Inferring slot width and plane distance from the leakage of a Faraday shield

An inductive reactor's copper shield is modelled by thin, coplanar, grounded strips of period p with slots of width w between them. A grounded plane at distance h stands for the plasma. The strips are long and perfectly conducting, the space around them is vacuum, and the field is electrostatic.

Let z point from the shield (z = 0) towards the antenna and x run across the strips. The leakage T is the normal field below the shield, averaged over one period, divided by the uniform normal field far above it, with the shield in place. Both h and the antenna distance are much larger than p.

The data

The period is 10 mm. The values below were made for this exercise and rounded as readings are. The starting distance h₀ and the slot width w are unknown.

Plane at h₀: T₁ = 0.318 %
Plane moved away by D = 15 mm: T₂ = 0.199 %

Each T may be off by up to δ = 0.0005 percentage points, half its last digit. Take p and D as exact.

Step 1. The field of the strips

Pause: which two simple potentials vanish on every strip?

One is z itself. The other is even in z. With x = 0 at a slot centre and θ = πw/(2p), it is

U = (p/π) Re arcosh[cos(π(x + iz)/p) / cos θ].

On a strip the bracket is real and lies between −1 and 1, so U = 0. Elsewhere U is the real part of a locally analytic function, so it obeys Laplace's equation.

Far from the shield, arcosh u → ln(2u) and |cos(π(x + iz)/p)| → exp(π|z|/p)/2. Hence

U → |z| + 2t, with t = (p/(2π)) ln(1/cos θ).

Step 2. The leakage

Write φ = aU + bz. Far above, the slope of φ is a + b; far below, it is b − a.

Pause: what does the grounded plane at z = −h demand?

Since h ≫ p, the far form of U applies there, and φ = 0 gives a(h + 2t) = bh. Therefore

T = (b − a)/(b + a) = t/(h + t).

Step 3. Make the data linear

Pause: which function of T is a straight line in h?

The reciprocal is: 1/T = 1 + h/t. Its slope gives t, and its value at the first position then gives h₀:

t = D/(1/T₂ − 1/T₁)
h₀ = t(1/T₁ − 1)

The reciprocals are 314.5 and 502.5, so t = 0.0798 mm and h₀ = 25.00 mm. This distance is more than twice the period.

Inverting the definition of t gives the slot width:

w = (2p/π) arccos[exp(−2πt/p)] = 1.999 mm.

The slot width w is varied in the plot, and each curve gives the starting distance h₀ that reproduces one of the two leakages, with p = 10 mm and D = 15 mm held fixed. Either reading alone allows a whole curve of pairs (w, h₀). The curve from T₂ is the steeper one, and the two cross at w = 1.999 mm and h₀ = 25.00 mm.

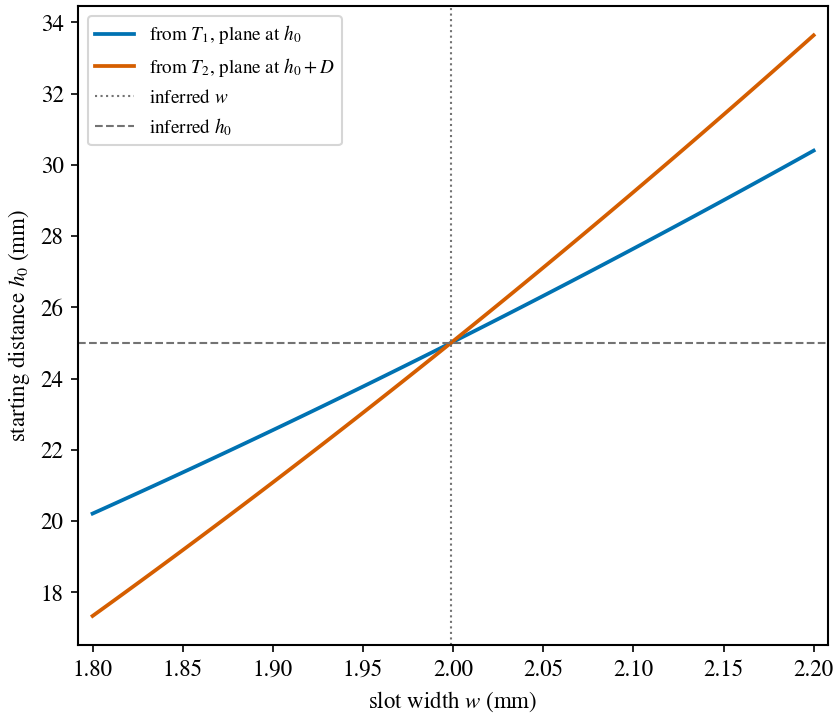

Step 4. Carry the errors through

Pause: if T₂ is read too high, does t come out too large or too small?

Too large: a higher T₂ lowers 1/T₂ and so shrinks the difference in the denominator. Differentiating to first order,

Δt = (t²/D)(ΔT₂/T₂² − ΔT₁/T₁²)
Δh₀ = t[(h₀/D) ΔT₂/T₂² − (1 + h₀/D) ΔT₁/T₁²]

For the slot width, dt/dw = (tan θ)/4, so

Δw = 4Δt/tan θ.

The signs in the first two lines match. The worst case for t, h₀ and w is therefore the same: T₂ too high by δ and T₁ too low by δ, or both reversed. The bounds are

|Δt| ≤ (t²δ/D)(1/T₁² + 1/T₂²) = 7.5 × 10⁻⁴ mm
|Δh₀| ≤ tδ[(1 + h₀/D)/T₁² + (h₀/D)/T₂²] = 0.27 mm
|Δw| ≤ 0.0092 mm

Pause: is w known relatively better or worse than t?

Better. For small θ, ln(1/cos θ) ≈ θ²/2, so t grows as w² and a relative error in t is about halved in w. Here the relative bounds are 0.93 % for t and 0.46 % for w.

Step 5. Check without linearising

Repeat the inversion at the two worst corners, (T₁ − δ, T₂ + δ) and (T₁ + δ, T₂ − δ). Half the difference between the results is 0.27 mm for h₀ and 0.0092 mm for w, which confirms the first-order bounds.

Result

h₀ = 25.00 ± 0.27 mm
w = 1.999 ± 0.0092 mm

The ± values are first-order bounds from rounding the two leakages, within the strip model and with p and D exact.